PROBLEM

An exchange functional of generalised-gradient form contains a coefficient μ that sets the strength of its gradient term.

(a) Find the derivative of the self-consistent total energy with respect to μ.
(b) Express it through a mean reduced gradient and a mean density parameter, and derive the criterion for a process to be favoured by the gradient term.
(c) Deduce how a rise in μ acts on lattice constants and atomisation energies.
(d) Apply the criterion to the expansion of a model bcc contact metal with core-valence overlap.

PREMISES AND CONVENTIONS

Hartree atomic units are used in all formulas: lengths in bohr, energies in hartree. The electron density is n(r), and N = ∫ n d³r is the electron number. For a crystal, every integral and every energy refers to one primitive cell.

The local density parameter rs and the reduced gradient s are

rs = (3/(4πn))^(1/3),
s = |∇n| / (2 (3π²)^(1/3) n^(4/3)).

For a spin-unpolarised density the exchange energy is

Ex = −Ax ∫ n^(4/3) (1 + μs²) d³r, Ax = (3/4)(3/π)^(1/3).

The factor 1 + μs² is the small-s form of the enhancement factor. It is taken here as the functional itself. No other part of the energy functional, correlation included, depends on μ.

For given nuclear positions, the self-consistent density makes the total energy stationary against variations that conserve N. This density is assumed to vary differentiably with μ.

A process is called favoured by the gradient term if a rise in μ lowers the energy of its final state relative to its initial state. The process conserves N.

SOLUTION TO (a): RESPONSE OF THE ENERGY

Let E(μ) be the total energy at the self-consistent density n_μ, with the nuclei held fixed. The total derivative has two parts:

dE/dμ = (∂E/∂μ at fixed n) + (first-order change of E caused by dn_μ/dμ).

Every n_μ contains the same number of electrons, so the change of density conserves N. By stationarity the second part vanishes. The first part follows from the explicit factor μ in Ex:

dE/dμ = −Ax G, G = ∫ n^(4/3) s² d³r. (1)

The integral G is evaluated with the self-consistent density at the current μ. It is never negative, so a rise in μ cannot raise any total energy. The effect on a process therefore depends on the difference between the values of G in its two states.

SOLUTION TO (b): THE CRITERION

Step 1. Change of variable. From the definition of rs,

n^(1/3) = (3/(4π))^(1/3) / rs.

Hence

Ax n^(1/3) = C/rs, C = (3/4)(3/(2π))^(2/3) = 0.4582.

Writing n^(4/3) = n · n^(1/3) in equation (1) gives

Ax G = C ∫ (n/rs) s² d³r. (2)

Step 2. Mean values. Define r̄ and s̄ by

1/r̄ = (1/N) ∫ (n/rs) d³r,
s̄² = ∫ (n/rs) s² d³r / ∫ (n/rs) d³r.

The first is an average of 1/rs over the electrons. The second is an average of s² with the weight n/rs, which is proportional to the local exchange energy density. The second definition turns the integral in (2) into s̄² ∫ (n/rs) d³r, and the first turns this into N s̄²/r̄. Therefore

dE/dμ = −C N s̄²/r̄. (3)

With these definitions, the replacement of a distribution of s and rs by two representative values introduces no approximation.

Step 3. A small step of a process. Let the process change s̄ by ds̄ and r̄ by dr̄, with s̄ > 0. Since N is constant, equation (3) changes by

d(dE/dμ) = −C N d(s̄²/r̄)
= −C N (s̄²/r̄) (2 ds̄/s̄ − dr̄/r̄).

The prefactor C N s̄²/r̄ is positive. The step is favoured when the last bracket is positive:

ds̄/s̄ > dr̄/(2r̄). (4)

This is the required criterion. The factor 1/2 arises because the energy contains the square of s̄ but the first power of 1/r̄.

Step 4. A finite process. For initial state 1 and final state 2, the difference of equation (3) between the states is negative when s̄₂²/r̄₂ > s̄₁²/r̄₁. For positive s̄₁ and s̄₂ this is equivalent to

ln(s̄₂/s̄₁) > (1/2) ln(r̄₂/r̄₁). (5)

Step 5. Spin-polarised states. Free atoms may have unpaired electrons. Exchange obeys the spin-scaling relation

Ex[n↑, n↓] = (1/2) Ex[2n↑] + (1/2) Ex[2n↓].

Each integral above is then replaced by half the sum of two such integrals, one with density 2n↑ and one with density 2n↓. The quantities rs and s are formed from the same doubled densities. Half the sum of the two electron counts is N, so equations (3) to (5) keep their form.

Step 6. A limiting case. Stretch a whole density uniformly,

n_γ(r) = γ³ n(γr), 0 < γ < 1.

Both |∇n| and n^(4/3) acquire the factor γ⁴, so s is unchanged at corresponding points. Every rs grows by 1/γ. Hence s̄ is constant and r̄ increases, and criterion (4) fails. Dilution alone is not favoured: the reduced gradient must grow fast enough to compensate for the larger r̄.

SOLUTION TO (c): LATTICE CONSTANTS AND ATOMISATION ENERGIES

Lattice constant. Let E(a, μ) be the self-consistent energy per cell at lattice constant a. The equilibrium value a_eq satisfies ∂E/∂a = 0 and ∂²E/∂a² > 0. Differentiating the first condition along a_eq(μ) gives

(∂²E/∂a²)(da_eq/dμ) + ∂²E/∂a∂μ = 0.

Equation (1) gives ∂²E/∂a∂μ = −Ax ∂G/∂a. Thus

da_eq/dμ = Ax (∂G/∂a) / (∂²E/∂a²). (6)

The denominator is positive. A rise in μ lengthens the lattice if ∂G/∂a > 0, which means that expansion satisfies criterion (4).

Atomisation energy. For a crystal with one atom per primitive cell, let

D = E_atom − E_crystal(a_eq).

The equilibrium lattice constant itself depends on μ, but its change contributes nothing to dD/dμ, because ∂E/∂a = 0 at a_eq. Equation (1), applied to both states, gives

dD/dμ = −Ax (G_atom − G_crystal). (7)

A rise in μ lowers D if G_atom > G_crystal, which means that dissociation satisfies criterion (5).

Joint result. If expansion satisfies (4) and dissociation satisfies (5), a small rise in μ lengthens the lattice and lowers the atomisation energy together. A small reduction in μ reverses both changes. Under these two conditions, changing μ alone cannot shorten the lattice and lower the atomisation energy to first order.

SOLUTION TO (d): EXPANSION OF A MODEL BCC CONTACT METAL

Model. The crystal has one atom per primitive cell, of volume V = a³/2. The following parameters are assumed:

equilibrium lattice constant a = 3.2 Å;
valence electrons per atom z = 6;
core electrons per atom N_c = 8;
core radius b = 1.3 Å;
bulk modulus B = 300 GPa.

The model contains no other electrons and is spin-unpolarised. Its density stands for the self-consistent density. The valence density is uniform, n_v = z/V. Around each nucleus lies a core density that keeps its shape during expansion:

n_c = n₀ (1 − x²)³ for x = r/b < 1, and n_c = 0 outside.

Normalisation requires n₀ = N_c/(4πb³ I), where

I = ∫₀¹ x² (1 − x²)³ dx = 1/3 − 3/5 + 3/7 − 1/9.

The nearest-neighbour distance is √3 a/2. Since b is smaller than half of it, neighbouring cores do not overlap. The total density n = n_v + n_c does contain core-valence overlap, because the valence density fills the core spheres too.

Gradient integral. Inside a core sphere,

dn/dr = −6 n₀ x (1 − x²)²/b.

Outside it the gradient is zero. Inserting this into G, with d³r = 4πb³x² dx, gives

G = P ∫₀¹ x⁴ (1 − x²)⁴ n^(−4/3) dx,
P = 36π b n₀²/(3π²)^(2/3).

Expansion changes n_v while b and n₀ stay fixed. Since n_v is proportional to a⁻³,

dn_v/d ln a = −3n_v.

Differentiating n^(−4/3) therefore gives a factor (−4/3)(−3n_v)/n = 4n_v/n, and

L = dG/d ln a = 4n_v P ∫₀¹ x⁴ (1 − x²)⁴ n^(−7/3) dx. (8)

The integrand is positive for 0 < x < 1, so L > 0 and expansion is favoured in this model. The mechanism is visible in the factor n_v/n. Expansion removes valence density from beneath a fixed core gradient, and this raises the reduced gradient.

Mean values. Define J = ∫ n^(4/3) d³r over the cell. The definitions in (b) become

r̄ = N/[(4π/3)^(1/3) J], s̄² = G/J, N = z + N_c.

When a increases, J changes through the added volume, whose density is n_v, and through the dilution of the valence density:

dJ/d ln a = 3 n_v^(4/3) V − 4n_v ∫ n^(1/3) d³r.

The logarithmic derivatives required by the criterion are

d ln r̄/d ln a = −(dJ/d ln a)/J,
d ln s̄/d ln a = (1/2)[L/G − (dJ/d ln a)/J].

Numerical evaluation gives

r̄ = 1.01 bohr;
s̄ = 0.380;
largest s in the cell = 0.813;
d ln s̄/d ln a = 0.978;
(1/2) d ln r̄/d ln a = 0.244.

The fourth value exceeds the fifth, so criterion (4) is satisfied. Both mean values increase on expansion, and the increase in s̄ outweighs the dilution.

Criterion (4) is followed through a continued expansion in the figure, which shows its two sides, each per unit of d ln a, from the equilibrium lattice constant upwards, with z = 6, N_c = 8 and b = 1.3 Å held fixed. The curve for s̄ stays above the curve for r̄, so every step of the expansion shown is favoured. The gap between them, which equals L/(2G), narrows as the valence density beneath the core gradient is diluted.

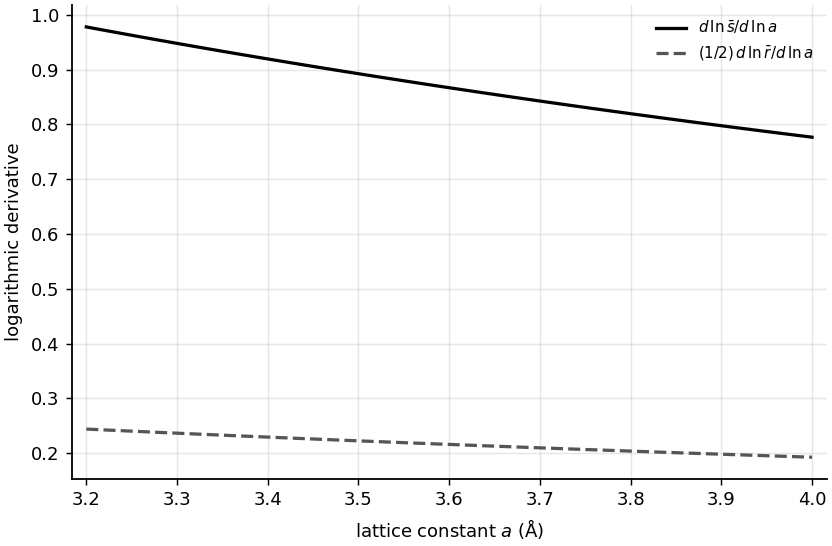

Change of lattice constant. Let μ rise by an assumed Δμ = 0.1. At equilibrium ∂E/∂V = 0, so the curvature with respect to a is

∂²E/∂a² = (∂²E/∂V²)(dV/da)² = (B/V)(3a²/2)² = 9aB/2.

With ∂G/∂a = L/a, equation (6) gives to first order in Δμ

Δa/a = Δμ Ax L/(9VB).

Here B is expressed in hartree per cubic bohr. The result is

Δa/a = 1.33 %, or Δa = 0.0426 Å.

To first order, the same Δμ lowers the energy of a lattice expanded by 1 %, relative to the unexpanded lattice, by 36.7 meV per atom.

Answer. The gradient term favours a process when ds̄/s̄ > dr̄/(2r̄). Expansion of the model bcc metal satisfies this condition through core-valence overlap, and a rise in μ lengthens its lattice.